# Is the cell's noise frozen? Leakage and the $k_BT/C_b$ result

A DRAM cell of capacitance $C_s$ is joined to a bitline of capacitance $C_b$. Under the four premises below, the variance of the bitline voltage is $k_BT/C_b$ at every time after the connection, whatever the cell capacitance and the connecting resistance. The assumption under examination is the fourth: that the cell's noise stays frozen while the cell holds its data.

## Premises and notation

Averages $\langle\cdot\rangle$ run over many repetitions of the same write, hold and read sequence. The symbols $v_s$ and $v_b$ denote the deviations of the cell and bitline voltages from their means, and $q$ is the positive elementary charge.

1. Both capacitors are linear, and each has its other plate at a fixed potential.
2. Each was set to its voltage through a resistance at temperature $T$, allowed to equilibrate, and disconnected. Classical equipartition, $\tfrac12 C\langle v^2\rangle=\tfrac12 k_BT$, then leaves deviations of variance $k_BT/C_s$ and $k_BT/C_b$. The two are independent.
3. At $t=0$ they are joined by a constant resistance $R$ at the same temperature. Its Johnson noise current $i(t)$ has zero mean, is independent of the initial voltages, and obeys $\langle i(t)i(t')\rangle=(2k_BT/R)\,\delta(t-t')$. No other current flows during charge sharing.
4. **Frozen cell:** no charge enters or leaves the cell between writing and connection.

We leave the cell's variance at the moment of connection as an unknown $\sigma_s^2$, so that we can see where premise 4 is needed. We also define

$$C_t=C_s+C_b,\qquad C_r=\frac{C_sC_b}{C_t},\qquad a=\frac{C_s}{C_t},\qquad \tau=RC_r .$$

## Step 1: Follow the deviations

The circuit is linear, so the deviations obey the circuit equations separately from the means. Counting $i$ as positive from cell to bitline,

$$C_b\dot v_b=\frac{v_s-v_b}{R}+i=-C_s\dot v_s .$$

> **Predict.** Which combination of $v_s$ and $v_b$ is beyond the reach of the resistor's noise?

It is the total charge deviation $Q=C_sv_s+C_bv_b$, because whatever leaves one capacitor arrives on the other. The difference $u=v_s-v_b$ relaxes and is driven by the noise:

$$\dot u=-\frac{u}{\tau}-\frac{i}{C_r}. \tag{1}$$

With $x=e^{-t/\tau}$, the solution is

$$u(t)=x\,u(0)-\frac{1}{C_r}\int_0^t e^{-(t-t')/\tau}\,i(t')\,dt' .$$

By premise 3, the noise term has variance

$$\frac{2k_BT}{RC_r^2}\int_0^t e^{-2(t-t')/\tau}\,dt'=\frac{k_BT}{C_r}\,(1-x^2). \tag{2}$$

The bitline deviation is $v_b=Q/C_t-a\,u$. Inserting the solution gives

$$v_b(t)=w\,v_s(0)+(1-w)\,v_b(0)+n(t),\qquad w=a(1-x).$$

Here $n$ is the noise term of $u$ multiplied by $-a$. Since $a^2/C_r=a/C_b$, its variance is $(k_BT/C_b)\,a(1-x^2)$.

## Step 2: Find where the assumption enters

The three terms of $v_b(t)$ are independent, so their variances add. Using $a(1-x^2)=2w-w^2/a$,

$$\langle v_b^2\rangle=w^2\sigma_s^2+\frac{k_BT}{C_b}\left[(1-w)^2+2w-\frac{w^2}{a}\right].$$

> **Predict.** The weight $w$ changes with time. What value of $\sigma_s^2$ makes the sum constant?

The bracket reduces to $1-w^2C_b/C_s$, because $1/a-1=C_b/C_s$. Therefore

$$\boxed{\;\langle v_b^2\rangle=\frac{k_BT}{C_b}+w^2\left(\sigma_s^2-\frac{k_BT}{C_s}\right)\;} \tag{3}$$

Premises 2 and 4 together give $\sigma_s^2=k_BT/C_s$. The second term then vanishes, and with it all dependence on $t$, $R$ and $C_s$. This is the step that uses the frozen cell: premise 2 fixes the variance at writing, and premise 4 carries it unchanged to the moment of connection.

## Step 3: Let the cell leak

Replace premise 4 by a model leak. During a hold time $t_h$, electrons arrive on the storage node one at a time and independently, at a constant rate $I_L/q$ that does not depend on the cell voltage. None return, and the bitline is unaffected.

The number $N$ of arrivals is then Poisson distributed, with variance equal to its mean $\bar N=I_Lt_h/q$. Each electron lowers the cell voltage by $q/C_s$, so the mean voltage droops by

$$\Delta V=\frac{q\bar N}{C_s}=\frac{I_Lt_h}{C_s}.$$

> **Predict.** How large must the droop be to double the cell's variance? Does the answer depend on $C_s$?

Because the rate is independent of voltage, $N$ is independent of the noise left by writing. The leak thus adds the variance $q^2\bar N/C_s^2=q\,\Delta V/C_s$:

$$\sigma_s^2=\frac{k_BT}{C_s}\left(1+\frac{q\,\Delta V}{k_BT}\right). \tag{4}$$

The variance doubles when the droop equals the thermal voltage $k_BT/q$, for any $C_s$.

## Step 4: Carry the excess to the bitline

Insert Eq. (4) into Eq. (3) and use $a^2C_b/C_s=a(1-a)$:

$$\boxed{\;\langle v_b^2\rangle=\frac{k_BT}{C_b}\left[1+\varepsilon\left(1-e^{-t/\tau}\right)^2\right],\qquad \varepsilon=\frac{C_sC_b}{(C_s+C_b)^2}\,\frac{q\,\Delta V}{k_BT}\;} \tag{5}$$

The correction is first order in the leakage current. We made no expansion, so under premises 1 to 3 and the model leak there are no higher terms.

> **Predict.** The original result was independent of time, of $R$ and of $C_s$. Does any of this survive?

- **Time.** The relative correction starts from zero as $\varepsilon\,(t/\tau)^2$ and rises to $\varepsilon$.
- **Resistance.** $R$ sets the speed of that rise through $\tau$. The final value remains independent of $R$.
- **Cell capacitance.** At a given droop, $\varepsilon$ is proportional to $a(1-a)$, which has its maximum of $1/4$ at $C_s=C_b$.

For $t\to\infty$ the added variance can also be written $q^2\bar N/C_t^2$. This is the variance of the leaked charge, converted to a voltage on the two capacitors in parallel.

## Step 5: Put in the numbers

Take a cell of 10 fF and a bitline of 30 fF at 300 K. Then $a$ is 0.250, $a(1-a)$ is 0.1875, and the thermal voltage is 25.9 mV. With a frozen cell, the rms bitline noise $\sqrt{k_BT/C_b}$ is 0.372 mV.

For the model, assume a leak of 10 fA, a hold time of 64 ms and a connecting resistance of 10000 Ω. The corrections below belong to this model and these assumed values. On average 3995 electrons arrive, the droop is 64 mV, and $\tau$ is 75 ps.

> **Predict.** The thermal charge noise of the cell, $\sqrt{k_BTC_s}/q$, is 40.2 electrons rms. Is the spread of the leaked charge smaller or larger? Will the bitline variance double?

The spread $\sqrt{\bar N}$ is larger, at 63.2 electrons, and the cell's variance grows by a factor of 3.48. The bitline variance nevertheless falls short of doubling, because the cell's relative excess is multiplied by $a(1-a)$. The result is $\varepsilon$ = 0.464, which raises the final rms noise from 0.372 mV to 0.450 mV.

At $t=\tau$ the variance is 18.5 % above $k_BT/C_b$. With twice the resistance, it would be 7.19 % above at that same instant.

The table gives the final values at the same hold time, with two further assumed leakage currents.

| Leak (fA) | Droop (mV) | $\varepsilon$ | Rms noise (mV) | Rise in rms noise (%) |
|---|---|---|---|---|
| 1 | 6.40 | 0.0464 | 0.380 | 2.29 |
| 10 | 64 | 0.464 | 0.450 | 21.0 |
| 30 | 192 | 1.39 | 0.575 | 54.7 |

The correction equals the original variance when $\varepsilon=1$. This happens at a droop of $k_BT/[q\,a(1-a)]$, which is 138 mV for these capacitances and this temperature.

The plot below shows the relative correction $\varepsilon(1-e^{-t/\tau})^2$ of Eq. (5) on a logarithmic time axis for the three leaks of the table, with the hold time fixed at 64 ms and $\tau$ at 75 ps. Each curve rises from zero and levels off at its own $\varepsilon$ within a few $\tau$, and only the 30 fA leak more than doubles the variance. A fourth curve repeats the 10 fA leak with twice the resistance: the rise takes twice as long but ends at the same value.

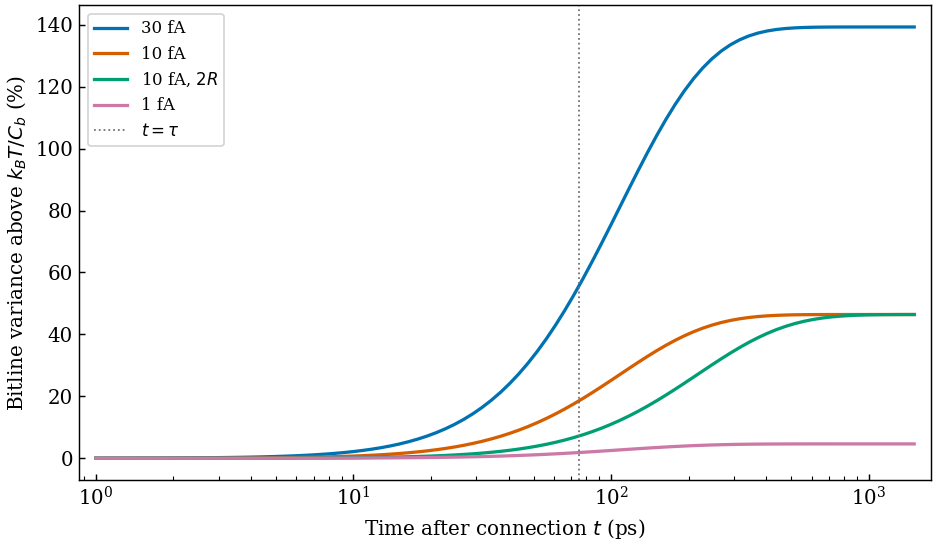

## Step 6: Does the droop itself cause the correction?

> **Predict.** Replace the one-way leak by a resistance $R_L$ at temperature $T$, tied to a fixed potential and chosen to give the same mean droop. Is $\varepsilon$ the same?

The cell deviation now obeys an equation of the form of Eq. (1), with $R_L$ and $C_s$ in place of $R$ and $C_r$. With $y=e^{-t_h/(R_LC_s)}$, the deviation left by writing shrinks by the factor $y$, while Eq. (2) gives the noise that is added:

$$\sigma_s^2=y^2\,\frac{k_BT}{C_s}+(1-y^2)\,\frac{k_BT}{C_s}=\frac{k_BT}{C_s}.$$

By Eq. (3) the correction is zero, although the mean voltage has drooped just as far. The resistive leak removes old variance as fast as it adds new variance, whereas the constant-rate leak adds variance and has no restoring term to remove it. Given premises 1 to 3 and independent deviations at connection, a frozen cell is therefore sufficient but not necessary: the bitline variance stays at $k_BT/C_b$ if and only if the cell arrives at the connection with variance $k_BT/C_s$.